\section*{Galvanostatic depolarisation by an accumulating accelerator}

\textbf{Student.} A copper film sits in a through-silicon-via bath at constant current. Suppressor covers it first, then accelerator accumulates. Why should the overpotential follow a logarithm of the coverage, when the coverage itself is just an area fraction?

\textbf{Lecturer.} Because areas add currents, and a current depends exponentially on overpotential. Let us set down the premises before using them.

\begin{enumerate}
\item The electrode is flat, with constant area $A$. A fraction $\theta$ is accelerated and the remaining fraction $1-\theta$ is suppressed.
\item The metal is an equipotential. The solution potential and the metal-ion concentration next to it are uniform and constant, as is the temperature $T$. Both kinds of area therefore have the same equilibrium potential $E_{\mathrm{eq}}$ and the same overpotential $\eta=E-E_{\mathrm{eq}}$.
\item Deposition is cathodic, so $\eta<0$. Current densities are counted as positive magnitudes.
\item Each kind of area obeys a Tafel law with the same transfer coefficient $\alpha$. The prefactors are $i_s$ on suppressed and $i_a$ on accelerated areas, with $i_a>i_s>0$.
\item The applied current is constant, and all of it deposits metal. Its average density is $i$, with $i>i_a$.
\end{enumerate}

The Tafel laws are
\begin{equation}
j_s=i_s\,e^{\alpha F|\eta|/(RT)},\qquad
j_a=i_a\,e^{\alpha F|\eta|/(RT)}.
\label{eq:tafel}
\end{equation}
Here $F$ is the Faraday constant and $R$ the gas constant. The coefficient $\alpha$ is defined by this exponent, so no separate electron number appears in it.

\textbf{Student.} You gave both areas the same overpotential. But the accelerated area is the easy one. Shouldn't its overpotential be smaller?

\textbf{Lecturer.} It would be smaller if you ran a fully accelerated electrode at the same current density. Here the two areas share one piece of metal and one solution potential. Premise 2 fixes the potential difference across both interfaces at the same value. What differs is the current density: dividing the two laws in \eqref{eq:tafel} gives $j_a/j_s=i_a/i_s$.

\subsection*{From two areas to one overpotential}

\textbf{Student.} Then how do I combine them?

\textbf{Lecturer.} Count the charge passing per unit time. The suppressed area is $(1-\theta)A$ and the accelerated area is $\theta A$, so the total current is
\begin{equation}
iA=(1-\theta)A\,j_s+\theta A\,j_a .
\end{equation}
Divide by $A$ and insert \eqref{eq:tafel}. The exponential is common to both terms:
\begin{equation}
i=\bigl[(1-\theta)i_s+\theta i_a\bigr]e^{\alpha F|\eta|/(RT)}
=i_m(\theta)\,e^{\alpha F|\eta|/(RT)},
\label{eq:balance}
\end{equation}
where
\begin{equation}
i_m(\theta)=i_s+(i_a-i_s)\theta .
\label{eq:mix}
\end{equation}
The mixed surface thus obeys a Tafel law whose prefactor is the area average. Divide \eqref{eq:balance} by $i_m$, take the logarithm, and multiply by
\begin{equation}
b=\frac{RT}{\alpha F}.
\end{equation}
The result is
\begin{equation}
|\eta|(t)=b\ln\frac{i}{i_s+(i_a-i_s)\theta(t)} .
\label{eq:eta}
\end{equation}
Since $i_m\le i_a<i$, the logarithm is positive, in agreement with the sign chosen in premise 3.

\textbf{Student.} I could have guessed something simpler. Take the overpotential of a fully suppressed electrode and that of a fully accelerated one, and average them by area. Why is that not the answer?

\textbf{Lecturer.} Write your average out. At current density $i$ the two uniform electrodes have $b\ln(i/i_s)$ and $b\ln(i/i_a)$, so
\begin{equation}
(1-\theta)\,b\ln\frac{i}{i_s}+\theta\,b\ln\frac{i}{i_a}
=b\ln\frac{i}{i_s^{\,1-\theta}\,i_a^{\,\theta}} .
\label{eq:average}
\end{equation}
This replaces the arithmetic mean of the prefactors by their geometric mean. The logarithm is strictly concave, so for $0<\theta<1$
\begin{equation}
\ln i_m(\theta)>(1-\theta)\ln i_s+\theta\ln i_a .
\end{equation}
Your average therefore exceeds the overpotential in \eqref{eq:eta} at every intermediate coverage. Its mistake is to give each area the density $i$, whereas the areas have a common potential and different densities.

\textbf{Student.} So where does the current go when the first small accelerated patches appear?

\textbf{Lecturer.} Eliminate the exponential between \eqref{eq:tafel} and \eqref{eq:balance}:
\begin{equation}
j_s=i\,\frac{i_s}{i_m(\theta)},\qquad
j_a=i\,\frac{i_a}{i_m(\theta)} .
\label{eq:local}
\end{equation}
Both local densities fall as $\theta$ grows, because $i_m$ grows. Their area-weighted sum stays equal to $i$, because the area with the higher density expands. In the limit $\theta\to0$ the patch density is $i\,i_a/i_s$. The uniform ion concentration in premise 2 is assumed to hold at that density too.

\subsection*{The full depolarisation}

\textbf{Student.} And the total drop in overpotential?

\textbf{Lecturer.} Define the depolarisation as the decrease of $|\eta|$ from its starting value. Between coverages $\theta_0$ and $\theta_1$, equation \eqref{eq:eta} gives
\begin{equation}
|\eta|(\theta_0)-|\eta|(\theta_1)
=b\ln\frac{i_s+(i_a-i_s)\theta_1}{i_s+(i_a-i_s)\theta_0} .
\label{eq:partial}
\end{equation}
A complete change from suppressed to accelerated surface means $\theta_0=0$ and $\theta_1=1$. Then
\begin{equation}
\Delta=\frac{RT}{\alpha F}\ln\frac{i_a}{i_s} .
\label{eq:full}
\end{equation}
If the coverage starts above zero or stops below one, use \eqref{eq:partial} with those end points.

\textbf{Student.} The applied current has disappeared. That looks suspicious for a galvanostatic experiment.

\textbf{Lecturer.} It sets the level of the curve. Replacing $i$ by $2i$ adds $b\ln2$ to $|\eta|$ at every coverage, and a constant shift cancels in a difference. The cancellation needs the common transfer coefficient. Suppose instead that the suppressed surface had $\alpha_s$ and the accelerated one $\alpha_a$. The difference between the two uniform end states would be
\begin{equation}
\Delta'=\frac{RT}{F}\left[\frac{1}{\alpha_s}\ln\frac{i}{i_s}
-\frac{1}{\alpha_a}\ln\frac{i}{i_a}\right],
\end{equation}
and differentiation gives
\begin{equation}
\frac{d\Delta'}{d\ln i}=\frac{RT}{F}
\left(\frac{1}{\alpha_s}-\frac{1}{\alpha_a}\right).
\end{equation}
This vanishes when the coefficients agree, which is what premise 4 supplies.

\textbf{Student.} My instrument also records an ohmic drop in the solution. Doesn't that spoil the difference?

\textbf{Lecturer.} Let the uncompensated resistance times area be a constant $\rho$. The recorded cathode potential is
\begin{equation}
E_{\mathrm{rec}}=E_{\mathrm{eq}}-|\eta|-i\rho .
\end{equation}
With $i$, $\rho$ and $E_{\mathrm{eq}}$ constant, the change in $E_{\mathrm{rec}}$ is minus the change in $|\eta|$. The recorded potential moves in the positive direction by $\Delta$ during full depolarisation.

\subsection*{Putting time into the coverage}

\textbf{Student.} So far $\theta(t)$ is a placeholder. What makes it grow?

\textbf{Lecturer.} We need a kinetic premise. Let each suppressed site become accelerated with the same constant probability per unit time, $1/\tau$. Let accelerated sites stay accelerated, with no loss by desorption or burial. The bath supplies accelerator at a constant concentration next to the surface. The number of sites converted per unit time is then proportional to the number still suppressed:
\begin{equation}
\frac{d\theta}{dt}=\frac{1-\theta}{\tau},\qquad \theta(0)=0 .
\label{eq:rate}
\end{equation}
Separate the variables and integrate from the initial state:
\begin{equation}
\int_0^{\theta}\frac{du}{1-u}=\frac{t}{\tau}
\quad\Longrightarrow\quad
-\ln(1-\theta)=\frac{t}{\tau}.
\end{equation}
Hence
\begin{equation}
\theta(t)=1-e^{-t/\tau},
\label{eq:theta}
\end{equation}
and the transient is
\begin{equation}
|\eta|(t)=b\ln\frac{i}{i_s+(i_a-i_s)\left(1-e^{-t/\tau}\right)} .
\label{eq:transient}
\end{equation}
At $t=0$ it equals $b\ln(i/i_s)$. As $t\to\infty$ it approaches $b\ln(i/i_a)$. The difference is $\Delta$ of \eqref{eq:full}.

\textbf{Student.} But the potential changes during the run. What if the conversion rate changes with it?

\textbf{Lecturer.} Then \eqref{eq:theta} must be replaced, while \eqref{eq:eta} remains. The derivation of \eqref{eq:eta} used the coverage at one instant, without asking how it arose. For a positive rate coefficient $k(|\eta|)$, insert $|\eta|(\theta)$ from \eqref{eq:eta} and integrate
\begin{equation}
t=\int_0^{\theta}\frac{du}{k\bigl(|\eta|(u)\bigr)(1-u)} .
\end{equation}
The constant coefficient $k=1/\tau$ recovers \eqref{eq:theta}.

\textbf{Student.} With constant $\tau$, then, is half the depolarisation reached at half coverage?

\textbf{Lecturer.} Test it. Write $r=i_a/i_s$. Half the depolarisation requires
\begin{equation}
\ln\bigl[1+(r-1)\theta_{1/2}\bigr]=\tfrac12\ln r,
\end{equation}
or $1+(r-1)\theta_{1/2}=\sqrt r$. Factor $r-1=(\sqrt r-1)(\sqrt r+1)$ to obtain
\begin{equation}
\theta_{1/2}=\frac{1}{1+\sqrt r} .
\label{eq:half}
\end{equation}
For $r>1$ this is less than one half. Using \eqref{eq:theta}, the corresponding time is
\begin{equation}
t_{1/2}=-\tau\ln(1-\theta_{1/2})
=\tau\ln\left(1+\frac{1}{\sqrt r}\right).
\label{eq:thalf}
\end{equation}

\textbf{Student.} How can a minority of the surface do half the work?

\textbf{Lecturer.} Look at its share of the current. From \eqref{eq:local},
\begin{equation}
\frac{\theta j_a}{i}=\frac{r\theta}{1+(r-1)\theta} .
\end{equation}
At $\theta_{1/2}$ the denominator is $\sqrt r$, so the share is
\begin{equation}
\frac{\sqrt r}{1+\sqrt r}=1-\theta_{1/2} .
\end{equation}
The area fractions and current fractions have exchanged places: the accelerated minority carries the fraction of current that equals the suppressed fraction of area.

\subsection*{Two objections to the premises}

\textbf{Student.} You dropped the reverse reaction. The overpotential is falling, so that gets worse with time.

\textbf{Lecturer.} It does, and we can bound it. Give both areas the same reverse coefficient $\alpha_r$. The current balance becomes
\begin{equation}
i=i_m(\theta)\left[e^{\alpha F|\eta|/(RT)}-e^{-\alpha_r F|\eta|/(RT)}\right].
\end{equation}
The ratio of reverse to forward current is $e^{-(\alpha+\alpha_r)F|\eta|/(RT)}$. The forward term must now exceed $i/i_m$, so $|\eta|$ exceeds its Tafel value. Since $i_m\le i_a$, the ratio obeys
\begin{equation}
\frac{j_{\mathrm{rev}}}{j_{\mathrm{fwd}}}
<\left(\frac{i_a}{i}\right)^{(\alpha+\alpha_r)/\alpha} .
\label{eq:reverse}
\end{equation}

\textbf{Student.} And the double layer? If the potential moves, some current must charge it.

\textbf{Lecturer.} Start the clock when the accelerator begins to act on an electrode already carrying its steady suppressed current. This separates the switch-on charging from the transient. Differentiating \eqref{eq:transient} gives
\begin{equation}
\left|\frac{d|\eta|}{dt}\right|
=\frac{b}{\tau}\,\frac{(i_a-i_s)e^{-t/\tau}}{i_m(\theta(t))} .
\end{equation}
The numerator falls and the denominator rises, so the largest slope occurs at $t=0$. With a constant capacitance per area $C$, the charging density on this transient is at most
\begin{equation}
j_C=\frac{Cb}{\tau}\,(r-1).
\label{eq:charge}
\end{equation}

\subsection*{A via bath in numbers}

\textbf{Student.} Then give me one case and check those premises on it.

\textbf{Lecturer.} Take a flat model electrode in a through-silicon-via bath at 298~K, with $i=$ 2~mA/cm$^2$. The assumed model parameters are $\alpha=$ 0.5, $i_s=$ 0.002~mA/cm$^2$, $i_a=$ 0.1~mA/cm$^2$ and $\tau=$ 100~s. For the two checks we also assume $\alpha_r=$ 1.5 and $C=$ 0.2~A\,s/(V\,m$^2$).

The logarithmic scale is $b=$ 51.4~mV and the prefactor ratio is $r=$ 50. Equation \eqref{eq:transient} gives the following transient.

\begin{center}
\begin{tabular}{llll}
Stage & $t$ (s) & $\theta$ & $|\eta|$ (mV)\\
\hline
start & 0 & 0 & 355\\
$t_{1/2}$ & 13.2 & 0.124 & 254\\
$\tau$ & 100 & 0.632 & 177\\
$3\tau$ & 300 & 0.950 & 156\\
limit & $\infty$ & 1 & 154
\end{tabular}
\end{center}

\textbf{Student.} At the half-way point my area average would have given 330~mV. That is higher than the table, as your concavity argument required. What about the local current?

\textbf{Lecturer.} In the limit of vanishing coverage, \eqref{eq:local} gives 100~mA/cm$^2$ on an accelerated patch. At $t_{1/2}$, the accelerated area fraction 0.124 carries the current fraction 0.876.

Your area average falls along a straight line from the suppressed to the accelerated level, whereas the overpotential at common potential drops steeply at first and then flattens. Both are plotted against $\theta$ at 298~K and $i=$ 2~mA/cm$^2$, with $\alpha=$ 0.5, $i_s=$ 0.002~mA/cm$^2$ and $i_a=$ 0.1~mA/cm$^2$. The vertical line marks $\theta_{1/2}$, where the lower curve has completed half its fall and the straight line has barely begun.

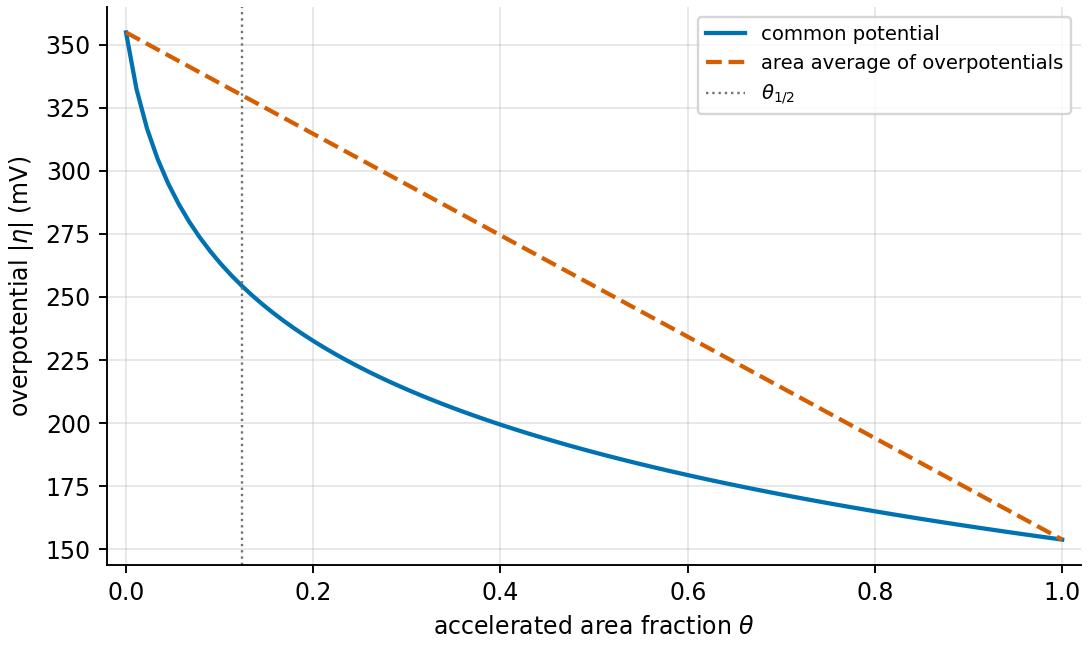

\textbf{Student.} And the two neglected currents?

\textbf{Lecturer.} The bound \eqref{eq:reverse} is 6.25 parts per million of the forward current. The charging density \eqref{eq:charge} is at most 252 parts per million of the applied current. Both are below one thousandth for these parameters.

\textbf{Student.} So the number I should read from the potential trace is the difference between its end levels.

\textbf{Lecturer.} Yes. For this model,
\begin{equation}
\Delta=\frac{RT}{\alpha F}\ln\frac{i_a}{i_s},
\end{equation}
which is 201~mV. The electrode potential rises by that amount at constant current, and half of the rise is complete after 13.2~s.